Dear colleague,

Under the premises set out below, the scallops of Cu$_6$Sn$_5$ that stand between a copper pad and liquid solder grow according to

$$R^3-R_0^3=\frac{9}{2}\,\frac{D\,\delta\,\Delta C}{C_i}\,t .$$

Here $R$ is the scallop radius at time $t$ and $R_0$ its value at $t=0$. $D$ is the diffusivity of Cu in the liquid, $\delta$ the width of the liquid channels between the scallops, $\Delta C$ the drop of the Cu concentration along a channel, and $C_i$ the concentration of Cu in the compound. The law follows from the geometry of the layer, Fick's law and the conservation of copper, and I take you through these in turn.

## Conventions and premises

All concentrations are numbers of atoms per unit volume. A flux density is a number of atoms per unit area and time, and a current is a number of atoms per unit time. The height $z$ is measured from the present surface of the pad, so the scallops ride on the pad as it is consumed. The clock may be started at any instant at which the premises already hold. The temperature $T$ is uniform and constant, and $D$, $\delta$ and $C_i$ are constants.

**Premise 1: shape.** A flat pad of area $S$ carries $N$ equal hemispheres of radius $R$, with their flat faces on the pad. $N$ is large, and I treat it as a continuous variable.

**Premise 2: close covering.** The bases of the hemispheres cover a fixed fraction $\varphi$ of the pad:

$$N\pi R^2=\varphi S. \tag{1}$$

Touching circles on a triangular lattice, for example, have $\varphi=\pi/(2\sqrt3)$ whatever their radius. By (1), the number of scallops must fall when their radius grows. I assume that the copper of a vanishing scallop is shared among the others through the melt, and that this exchange is fast enough to keep them equal and to keep $\varphi$ fixed.

**Premise 3: channels.** I idealise the space between neighbours as a liquid channel of width $\delta\ll R$ that runs along the whole rim of each base. Half of its width belongs to the scallop on either side. All the copper that leaves the pad passes through these channels: the compound carries none, and any remaining gaps between the bases count as sealed.

**Premise 4: transport.** Each channel is a slot of constant width whose length, from the pad to its mouth, equals the scallop height $R$. The liquid in it is at rest, and Cu diffuses along it by Fick's law, in a steady state.

**Premise 5: local equilibrium.** The liquid at the foot of a channel is in equilibrium with the copper and has the Cu concentration $C_b$. The liquid at the mouth belongs to the well-mixed melt, which is in equilibrium with a flat surface of the compound and has the Cu concentration $C_e$. Dissolved Cu obeys Henry's law. Tin is present in excess at a fixed chemical potential, and any silver in the solder takes no part in the reaction.

**Premise 6: balance.** All the copper that leaves the pad is built into Cu$_6$Sn$_5$. The amount of Cu dissolved in the melt does not change, no second compound forms, and no compound leaves the layer.

## Step 1: the concentration drop

By Henry's law the chemical potential of dissolved Cu is

$$\mu(C)=\mu^*+k_BT\ln(C/C^*),$$

where $k_B$ is Boltzmann's constant and $\mu^*$ is the value at a reference concentration $C^*$. Let $g_{\rm Cu}$ be the Gibbs energy per atom of the pad, $g_\eta$ that per formula unit of Cu$_6$Sn$_5$, and $\mu_{\rm Sn}$ the chemical potential of tin in the melt. The two equilibria of premise 5 then read

$$\mu(C_b)=g_{\rm Cu},\qquad 6\mu(C_e)+5\mu_{\rm Sn}=g_\eta .$$

Divide the second equation by 6 and subtract it from the first. The reference state drops out and leaves

$$k_BT\ln\frac{C_b}{C_e}=g,\qquad g\equiv g_{\rm Cu}+\frac56\,\mu_{\rm Sn}-\frac16\,g_\eta .$$

The quantity $g$ is the Gibbs energy released when one Cu atom from the pad and 5/6 of a Sn atom from the melt become compound. The concentration drop is therefore

$$\Delta C\equiv C_b-C_e=C_e\left(e^{g/k_BT}-1\right). \tag{2}$$

It is positive when the compound is stable against copper plus melt, that is, when $g>0$, which I assume from here on. It contains neither $R$ nor $t$, so it is a constant of the growth.

## Step 2: the current that belongs to one scallop

In the steady state the diffusion equation $\partial C/\partial t=D\,\partial^2C/\partial z^2$ reduces to $\partial^2C/\partial z^2=0$. The solution with $C=C_b$ at $z=0$ and $C=C_e$ at $z=R$ is the straight line $C(z)=C_b-\Delta C\,z/R$. Fick's law gives the flux density away from the pad:

$$j=-D\,\frac{\partial C}{\partial z}=\frac{D\,\Delta C}{R}. \tag{3}$$

By premise 3 each scallop owns a ring of width $\delta/2$ around its base, of area

$$\pi\left(R+\frac{\delta}{2}\right)^2-\pi R^2=\pi R\delta\left(1+\frac{\delta}{4R}\right).$$

Since $\delta\ll R$, I keep the leading term $\pi R\delta$ and drop the relative correction $\delta/(4R)$. The current through the ring is then

$$i=j\,\pi R\delta=\pi D\,\delta\,\Delta C. \tag{4}$$

This current does not depend on the radius. A larger scallop has a longer rim, but its channel is longer in the same proportion, and the two factors of $R$ cancel.

## Step 3: the geometry of the layer

One hemisphere has the volume $v=\tfrac23\pi R^3$ and the curved area $2\pi R^2$. Multiply each by $N=\varphi S/(\pi R^2)$ from (1). The total volume $V$ of compound and the total area $A$ of the caps are

$$V=\frac23\,\varphi S R,\qquad A=2\varphi S. \tag{5}$$

The area of the caps is independent of $R$, and so is the area $\varphi S$ of the bases. Coarsening therefore releases none of the energy of these interfaces, and the Gibbs energy that drives it is that of the reaction, $g$ for each Cu atom. Moreover, $R$ is proportional to $V$, so the scallops coarsen at the rate at which new compound is made. This is the sense in which the ripening is *flux-driven*: with the supply of copper cut off, $V$ would stay fixed, and so would $R$.

The total cross-section of the channels is

$$S_{\rm ch}=N\pi R\delta=\frac{\varphi S\,\delta}{R},$$

which shrinks as the scallops grow. The total current out of the pad follows from this area and (3), or equally from (1) and (4):

$$I=j\,S_{\rm ch}=N\,i=\frac{\varphi S\,D\,\delta\,\Delta C}{R^2}. \tag{6}$$

One factor $1/R$ in (6) comes from the lengthening of the diffusion path, and the other from the loss of channels.

## Step 4: the copper balance and its integral

The layer holds $C_iV$ atoms of Cu. By premise 6 this number rises at the rate $I$:

$$C_i\,\frac{dV}{dt}=I. \tag{7}$$

Insert $V$ from (5) and $I$ from (6):

$$\frac23\,\varphi S\,C_i\,\frac{dR}{dt}=\frac{\varphi S\,D\,\delta\,\Delta C}{R^2}.$$

The covered area $\varphi S$ cancels, so the growth depends neither on the size of the pad nor on the value of the coverage. What remains is

$$R^2\,\frac{dR}{dt}=\frac32\,\frac{D\,\delta\,\Delta C}{C_i}. \tag{8}$$

The left side is one third of $d(R^3)/dt$, and the right side is constant. Integration from $0$ to $t$ gives the result:

$$\boxed{\,R^3-R_0^3=Kt,\qquad K=\frac92\,\frac{D\,\delta\,\Delta C}{C_i}\,} \tag{9}$$

Because $\Delta C/C_i$ is a pure number, $K$ has the dimension of $D\delta$, a volume per time, as it must. The law holds for as long as premises 1 to 6 do. If the diffusion path of premise 4 were $\lambda R$ with a constant $\lambda$, then (3), (4) and (6) would each be divided by $\lambda$. The rate constant would become $K/\lambda$, and the cube law would be unchanged.

## Where a growing scallop gets its copper

From (8) and (4), a surviving scallop gains copper at the rate

$$C_i\,\frac{dv}{dt}=2\pi C_iR^2\,\frac{dR}{dt}=3\pi D\,\delta\,\Delta C=3i .$$

This is three times what its own channel delivers. To find the rest, write $V=Nv$ in (7) and divide by $N$:

$$C_i\,\frac{dv}{dt}=i-\frac{C_iv}{N}\,\frac{dN}{dt}.$$

Equation (1) gives $dN/N=-2\,dR/R$, so the last term, with its sign, equals $\tfrac43\pi C_iR^2\,dR/dt=2i$. One third of a survivor's gain thus comes from the pad, and two thirds come from the scallops that vanish.

Hemispheres that kept their number and each received the current $i$ would obey $2\pi C_iR^2\,dR/dt=i$. They too would follow a cube law, but with the coefficient 3/2. The coefficient 9/2 is this value multiplied by the factor 3 that close covering imposes.

## What follows for your measurements

**Radius.** A plot of $R^3$ against $t$ is a straight line of slope $K$. The slope determines the combination $D\delta\,\Delta C/C_i$ and does not separate its factors. To obtain the channel width from it, as $\delta=2C_iK/(9D\,\Delta C)$, you need the other three quantities independently.

**Apparent exponent.** Define $t_0=R_0^3/K$, so that $R^3=K(t+t_0)$. The slope of a doubly logarithmic plot of radius against time is then

$$n=\frac{d\ln R}{d\ln t}=\frac13\,\frac{t}{t+t_0}. \tag{10}$$

For $R_0>0$ it lies below 1/3 at every finite time, and it reaches nine tenths of that limit at $t=9t_0$. The pure cube-root law $R=(Kt)^{1/3}$ is the limit $t\gg t_0$.

**Number of scallops.** By (1), with $N_0$ the number at $t=0$,

$$\frac{N}{N_0}=\left(\frac{R_0}{R}\right)^2=\left(1+\frac{t}{t_0}\right)^{-2/3}. \tag{11}$$

Since $I=Ni$ with constant $i$, the current out of the pad decays by the same factor.

**Mean thickness.** Spread evenly over the pad, the compound would have the thickness $h=V/S=\tfrac23\varphi R$. Multiplying (9) by $(2\varphi/3)^3$ gives

$$h^3-h_0^3=\frac43\,\varphi^3\,\frac{D\,\delta\,\Delta C}{C_i}\,t, \tag{12}$$

where $h_0$ is the initial value. The coverage, which cancelled from the law for the radius, does enter the law for the thickness.

**Consumption of the pad.** Let the pad contain $C_{\rm Cu}$ atoms per unit volume and lose a mean thickness $w$ after $t=0$. The copper lost equals the copper gained by the compound, $C_{\rm Cu}Sw=C_iS(h-h_0)$, so

$$w=\frac23\,\varphi\,\frac{C_i}{C_{\rm Cu}}\,(R-R_0). \tag{13}$$

## Scallops of unequal size

Let me replace the equal radii by a distribution of radii $r$ that keeps its shape while its scale grows, still at fixed coverage. Give each scallop a ring of area $\pi r\delta$ and a diffusion path of length $r$. By (4), each then draws the same current $i$.

Write averages over the scallops in angular brackets, and define $\rho=\langle r^3\rangle^{1/3}$. A fixed shape means that $\langle r^2\rangle=b\rho^2$ with a constant $b$. The covering condition becomes $N\pi b\rho^2=\varphi S$, and therefore

$$V=\frac23\pi N\rho^3=\frac23\,\frac{\varphi}{b}\,S\rho,\qquad I=Ni=\frac{\varphi}{b}\,\frac{S\,D\,\delta\,\Delta C}{\rho^2}.$$

These are (5) and (6) with $\rho$ in place of $R$ and $\varphi/b$ in place of $\varphi$. The coverage cancels from the balance as before, and

$$\langle r^3\rangle-\langle r^3\rangle_0=Kt$$

with the same $K$, whatever the shape of the distribution. You should therefore average the cubes of the radii. The cube of the mean radius grows with the slope $K\langle r\rangle^3/\langle r^3\rangle$, which by Jensen's inequality cannot exceed $K$.

## Three premises examined

**The steady state.** Consider a departure from the straight profile in a slot of length $R$ with fixed end concentrations. It is a sum of modes $\sin(k\pi z/R)$, with $k=1,2,\dots$, which decay at the rates $k^2\pi^2D/R^2$. The slowest has the lifetime $\tau=R^2/(\pi^2D)$. By (8), the relative change of the radius during this time is

$$\epsilon=\frac{\tau}{R}\,\frac{dR}{dt}=\frac{3}{2\pi^2}\,\frac{\delta}{R}\,\frac{\Delta C}{C_i}. \tag{14}$$

Premise 4 is consistent with the growth it predicts when $\epsilon\ll1$. Since $\epsilon$ falls as $R$ grows, it suffices to check this at $R_0$.

**The curvature of the caps.** Premise 5 used the solubility of a flat surface. Now give the caps an interfacial energy $\gamma$ per unit area, and let a base have the same energy as the pad surface it replaces. Adding one Cu atom to a single hemisphere raises its volume by $1/C_i$ and its curved area by $2/(C_iR)$. The chemical potential of Cu in equilibrium with it rises by $2\gamma/(C_iR)$, and Henry's law turns this into the Gibbs–Thomson solubility

$$C_e\,e^{\ell/R},\qquad \ell=\frac{2\gamma}{C_ik_BT}.$$

Take this as the concentration at the channel mouth. To first order in $\ell/R$, the drop along the channel becomes $\Delta C\,(1-R_c/R)$, with $R_c=\ell\,C_e/\Delta C$. Equation (8) is replaced by

$$3R^2\,\frac{dR}{dt}=K\left(1-\frac{R_c}{R}\right).$$

For $R_0>R_c$, separate the variables and use the division

$$\frac{R^3}{R-R_c}=R^2+R_cR+R_c^2+\frac{R_c^3}{R-R_c}.$$

Integration term by term gives

$$Kt=R^3-R_0^3+\frac32R_c\left(R^2-R_0^2\right)+3R_c^2\,(R-R_0)+3R_c^3\ln\frac{R-R_c}{R_0-R_c}. \tag{15}$$

All the added terms are positive for $R>R_0$, so curvature slows the growth. The factor $1-R_c/R$ lies between $1-R_c/R_0$ and 1, so $R^3-R_0^3$ falls short of $Kt$ by at most the fraction $R_c/R_0$.

**The copper in the melt.** Premise 6 held the amount of dissolved Cu fixed. Suppose instead that the melt keeps a fixed ratio $x=C_e/C_{\rm Sn}$ of Cu atoms to Sn atoms, where $C_{\rm Sn}$ is its tin concentration. Each Cu atom built into the compound removes 5/6 of a Sn atom from the melt, which must then give up $5x/6$ of a Cu atom as well. The balance (7) becomes $C_i\,dV/dt=I+\tfrac56x\,C_i\,dV/dt$. The cube law survives, with the rate constant

$$K'=\frac{K}{1-\tfrac56x}. \tag{16}$$

## A numerical illustration

Take Cu$_6$Sn$_5$ on a copper pad under liquid Sn-3.5Ag at 250 °C, that is, $T$ = 523.15 K. Every parameter in the following table is an assumed round value of a model of this joint. The results are therefore the model's, and are not measured properties of these materials.

| Assumed parameter | Value |
|---|---|
| Diffusivity of Cu in the liquid, $D$ | 10⁻⁹ m²/s |
| Channel width, $\delta$ | 5 nm |
| Cu concentration in the compound, $C_i$ | 3 × 10²² cm⁻³ |
| Cu concentration in the melt, $C_e$ | 8 × 10²⁰ cm⁻³ |
| Sn concentration in the melt, $C_{\rm Sn}$ | 3.5 × 10²² cm⁻³ |
| Atomic concentration of the pad, $C_{\rm Cu}$ | 8 × 10²² cm⁻³ |
| Gibbs energy released per Cu atom, $g$ | 20 meV |
| Interfacial energy of the caps, $\gamma$ | 0.1 J/m² |
| Coverage, $\varphi$ | 0.9 |
| Initial radius, $R_0$ | 1 µm |

The thermal energy is $k_BT$ = 45.1 meV, so (2) gives $\Delta C$ = 4.47 × 10²⁰ cm⁻³ and $\Delta C/C_i$ = 0.0149. By (4), each scallop draws 7.02 × 10⁹ Cu atoms per second from the pad. The rate constant in (9) is $K$ = 0.335 µm³/s, and $t_0$ = 2.98 s. Equations (9) to (13) then give the following history.

| $t$ (s) | $R$ (µm) | $h$ (µm) | $w$ (µm) | $N/N_0$ | $n$ |
|---|---|---|---|---|---|
| 0 | 1.00 | 0.60 | 0 | 1 | 0 |
| 10 | 1.63 | 0.979 | 0.142 | 0.375 | 0.257 |
| 60 | 2.76 | 1.66 | 0.397 | 0.131 | 0.318 |
| 600 | 5.87 | 3.52 | 1.10 | 0.0290 | 0.332 |

The small parameters of the derivation are largest at $t=0$. There the ring correction is $\delta/(4R_0)$ = 0.00125, the steady-state parameter (14) is $\epsilon$ = 1.1 × 10⁻⁵, and $\ell/R_0$ = 9.2 × 10⁻⁴. All three are below one hundredth.

The curvature length is $R_c$ = 1.65 nm, and solving (15) at 600 s lowers the radius by 0.80 nm. The copper released by the melt, with $x$ = 0.023, raises the rate constant in (16) by 1.9 % and the radius at that time by 0.64 %. Each of these two corrections changes the radius by less than one percent.

In this model, then, 600 s under the liquid solder take the scallops from a radius of 1 µm to 5.9 µm, leave 2.9 % of their initial number, and consume 1.1 µm of the copper pad.

The plot below shows the radius from (9) against time, on a logarithmic time axis, for initial radii of 0.5, 1 and 2 µm, with $K$ held at 0.335 µm³/s. Each curve stays near its $R_0$ while $t\ll t_0=R_0^3/K$ and approaches the pure cube-root law $(Kt)^{1/3}$ from above when $t\gg t_0$; the vertical line marks $t_0$ = 2.98 s for $R_0$ = 1 µm. By 600 s the curves nearly coincide, so the radius you find then hardly depends on the initial one.

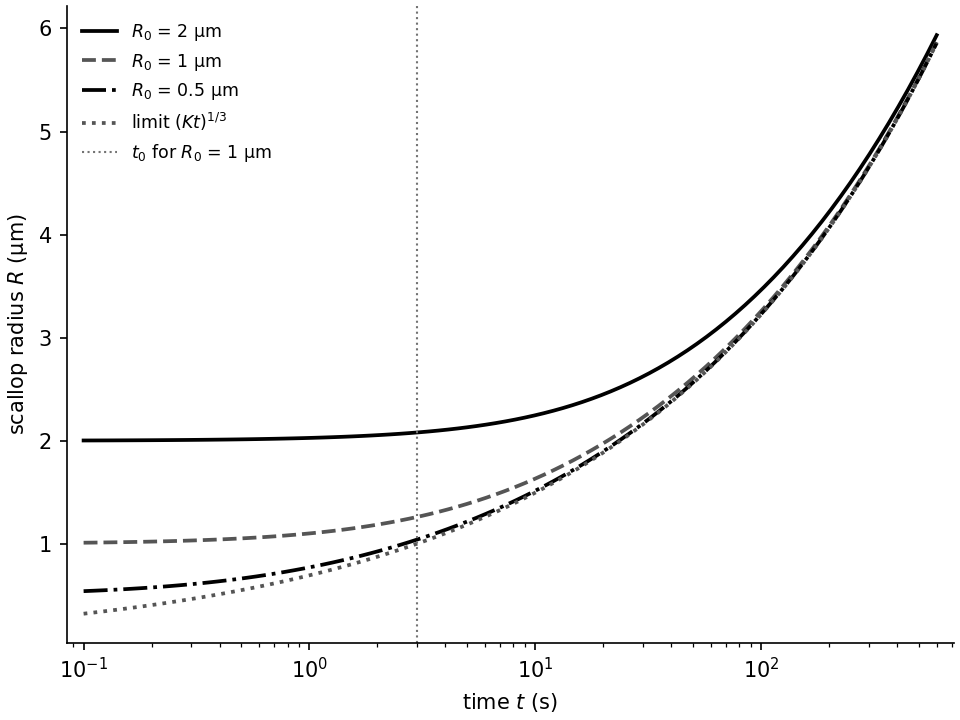

